\section*{How high is a ``high barrier'' in the two-interface valley splitting?}

\textbf{Question.} I have a thin silicon film with conduction-band minima at $+k_0$ and $-k_0$ along the film normal $z$. Each of the two sharp interfaces couples the minima through a real contact term $v\,\delta(z-z_i)$, with the same $v$ on both sides. For equal masses in film and barriers, and for high barriers with decay constant $\kappa$, I get the ground-state splitting
\begin{equation}
\Delta E_0=\frac{8\pi^2\,|v\cos(k_0t)|}{\kappa^2t^3},
\label{eq:start}
\end{equation}
where $t$ is the film thickness. I want to apply it to a 8 nm strained silicon well between Si$_{0.7}$Ge$_{0.3}$ barriers. Where exactly does ``high barriers'' enter, and what does it cost me at this thickness?

\bigskip
\textbf{Answer.} It enters through the electron density at the interfaces. The first correction multiplies your result by $1-6/(\kappa t)$. With the model parameters below, that term alone is a reduction of 39.8 \%, and solving the finite well without expansion gives a reduction of 31.4 \%. The oscillating factor $\cos(k_0t)$ is unchanged.

\subsection*{What the splitting needs from the envelope}

I keep your premises: two valleys with the same envelope $F(z)$, equal masses $m$, and $v$ treated to first order. Bloch-function factors are absorbed in $v$, and the contact terms are the sole valley coupling. Put the interfaces at $z=\pm t/2$. The matrix element between the valleys is
\begin{equation}
D=v\left[F(t/2)^2e^{-ik_0t}+F(-t/2)^2e^{ik_0t}\right]
=2v\rho\cos(k_0t),
\end{equation}
where $\rho=F(\pm t/2)^2$, because the ground envelope of a symmetric well is even. The two-valley matrix has zero diagonal after the common energy is subtracted, and its off-diagonal elements are $D$ and $D^*$. Its eigenvalues are $\pm|D|$, so
\begin{equation}
\Delta E=2|D|=4\rho\,|v\cos(k_0t)|.
\label{eq:rho}
\end{equation}

The barrier height acts through $\rho$ alone if $v$ is held fixed. Setting $F=0$ at the interfaces would remove the splitting altogether, so the high-barrier formula has to retain the small leading value of $\rho$.

\subsection*{The density without the high-barrier step}

Let the potential be zero in the well and $V_0$ outside, and define
\begin{equation}
\kappa=\frac{\sqrt{2mV_0}}{\hbar},\qquad q=\sqrt{\kappa^2-k^2}.
\end{equation}
Here $\kappa$ is the decay constant at the energy of the well bottom, and $q$ is the one at the ground-state energy $\hbar^2k^2/(2m)$. Inside, $F=A\cos(kz)$. Outside, $F=A\cos(kt/2)\,e^{-q(|z|-t/2)}$. Continuity of the slope gives
\begin{equation}
k\tan(kt/2)=q\quad\Longrightarrow\quad \cos(kt/2)=\frac{k}{\kappa}
\label{eq:match}
\end{equation}
for the ground state, where $0<kt<\pi$. Normalisation requires
\begin{equation}
1=A^2\left[\frac t2+\frac{\sin(kt)}{2k}+\frac{\cos^2(kt/2)}{q}\right].
\end{equation}
By \eqref{eq:match}, the second term is $\cos^2(kt/2)\,q/k^2=q/\kappa^2$ and the third is $k^2/(\kappa^2q)$. Their sum is $(q^2+k^2)/(\kappa^2q)=1/q$. Therefore
\begin{equation}
A^2=\frac{2}{t+2/q},\qquad
\rho=A^2\cos^2(kt/2)=\frac{2k^2}{\kappa^2(t+2/q)}.
\end{equation}
Inserting this in \eqref{eq:rho} gives
\begin{equation}
\Delta E=\frac{8k^2\,|v\cos(k_0t)|}{\kappa^2(t+2/q)}.
\label{eq:full}
\end{equation}

Now the assumption is visible. Your formula follows from \eqref{eq:full} by two replacements:
\begin{itemize}
\item $k\to\pi/t$, the wavenumber between hard walls;
\item $t+2/q\to t$, which drops the tails from the normalisation.
\end{itemize}

\subsection*{The first correction}

Use the small parameter $\varepsilon=1/(\kappa t)$ and write $\theta=kt$. Equation \eqref{eq:match} becomes $\cos(\theta/2)=\varepsilon\theta$, or
\begin{equation}
\theta=\pi-2\arcsin(\varepsilon\theta)
=\pi-2\varepsilon\theta+O(\varepsilon^3).
\end{equation}
Solving for $\theta$,
\begin{equation}
\theta=\frac{\pi}{1+2\varepsilon}+O(\varepsilon^3).
\end{equation}
Also $1/(qt)=\varepsilon+O(\varepsilon^3)$, since $q$ and $\kappa$ differ by a relative amount of order $\varepsilon^2$. The ratio of the splitting to your formula is then
\begin{equation}
r=\frac{\Delta E}{\Delta E_0}
=\frac{\theta^2}{\pi^2}\,\frac{1}{1+2/(qt)}
=\frac{1}{(1+2\varepsilon)^3}+O(\varepsilon^3),
\label{eq:ratio}
\end{equation}
and its expansion begins
\begin{equation}
r=1-\frac{6}{\kappa t}+\frac{24}{(\kappa t)^2}+O\!\left(\frac{1}{(\kappa t)^3}\right).
\label{eq:correction}
\end{equation}

Of the coefficient $-6$, the lower wavenumber supplies $-4$ and the tails supply $-2$. Both lower the density at the interfaces: a longer wavelength makes the slope at the edge smaller, and the tails take normalisation away from the well.

There is a compact way to write the result through second order in $\varepsilon$:
\begin{equation}
\Delta E\simeq\frac{8\pi^2\,|v\cos(k_0t)|}{\kappa^2(t+2/\kappa)^3}.
\label{eq:compact}
\end{equation}
The envelope sees a well widened by $1/\kappa$ on each side. The cosine keeps the distance $t$ between the contact terms, so do not put the widened thickness there.

\subsection*{Size for your well}

For a model of your 8 nm well I assume $m=0.9\,m_e$ along $z$ in all layers, with $m_e$ the free-electron mass, and a barrier $V_0=0.15$ eV. These give
\begin{equation}
\kappa=1.88\ \mathrm{nm}^{-1},\qquad
\kappa t=15.1,\qquad
\frac{2}{\kappa}=1.06\ \mathrm{nm}.
\end{equation}
The ratio $r$ needs neither $v$ nor $k_0$, because both cancel:

\begin{center}
\begin{tabular}{lc}
\hline
Treatment of the barrier & $\Delta E/\Delta E_0$\\
\hline
High-barrier formula \eqref{eq:start} & 1\\
First correction, $1-6/(\kappa t)$ & 0.602\\
Widened well, \eqref{eq:compact} & 0.688\\
Finite well, \eqref{eq:full} with the root of \eqref{eq:match} & 0.686\\
\hline
\end{tabular}
\end{center}

In this model, \eqref{eq:start} overestimates the splitting by a factor of 1.46. The first correction has the right sign but overshoots, and the widened-well form agrees with the finite-well value to within one percent. For the first-order term $6/(\kappa t)$ to fall to one tenth with the same barrier, the well would have to be 31.9 nm thick.

Cutting the expansion \eqref{eq:correction} after its first-order term is compared here with the finite-well ratio and the widened-well form as the thickness varies, with $m=0.9\,m_e$ and $V_0=0.15$ eV held fixed. The first-order curve falls increasingly below the finite-well curve as the well gets thinner, while the widened-well form stays close to it. Towards thick wells all three rise slowly towards the high-barrier value of 1.

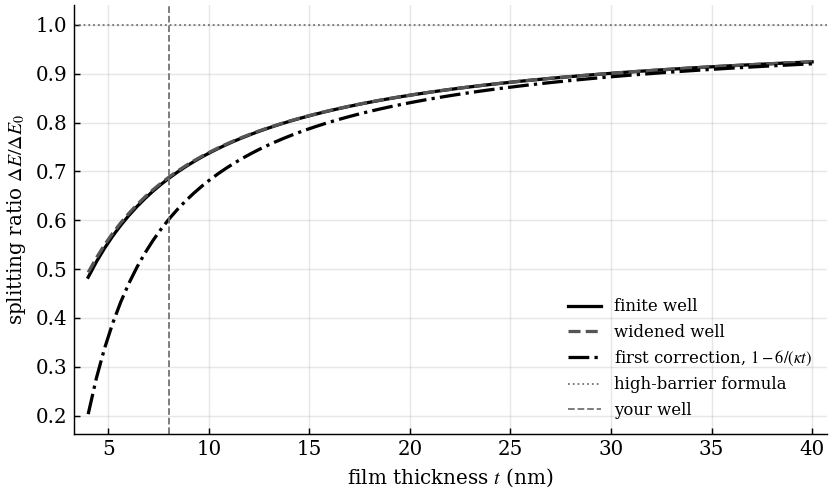

The correction also changes the thickness scaling. Let $a(t)$ be the splitting divided by $|\cos(k_0t)|$. At fixed $\kappa$ and $v$, differentiating the logarithm of $t^{-3}r$ gives
\begin{equation}
-\frac{d\ln a}{d\ln t}=3-\frac{6}{\kappa t}+O\!\left(\frac{1}{(\kappa t)^2}\right),
\end{equation}
so the first-order estimate of the local exponent at 8 nm is 2.60 instead of 3. The thicknesses at which the splitting vanishes still obey $\cos(k_0t)=0$, because a finite barrier leaves the densities at the two interfaces equal.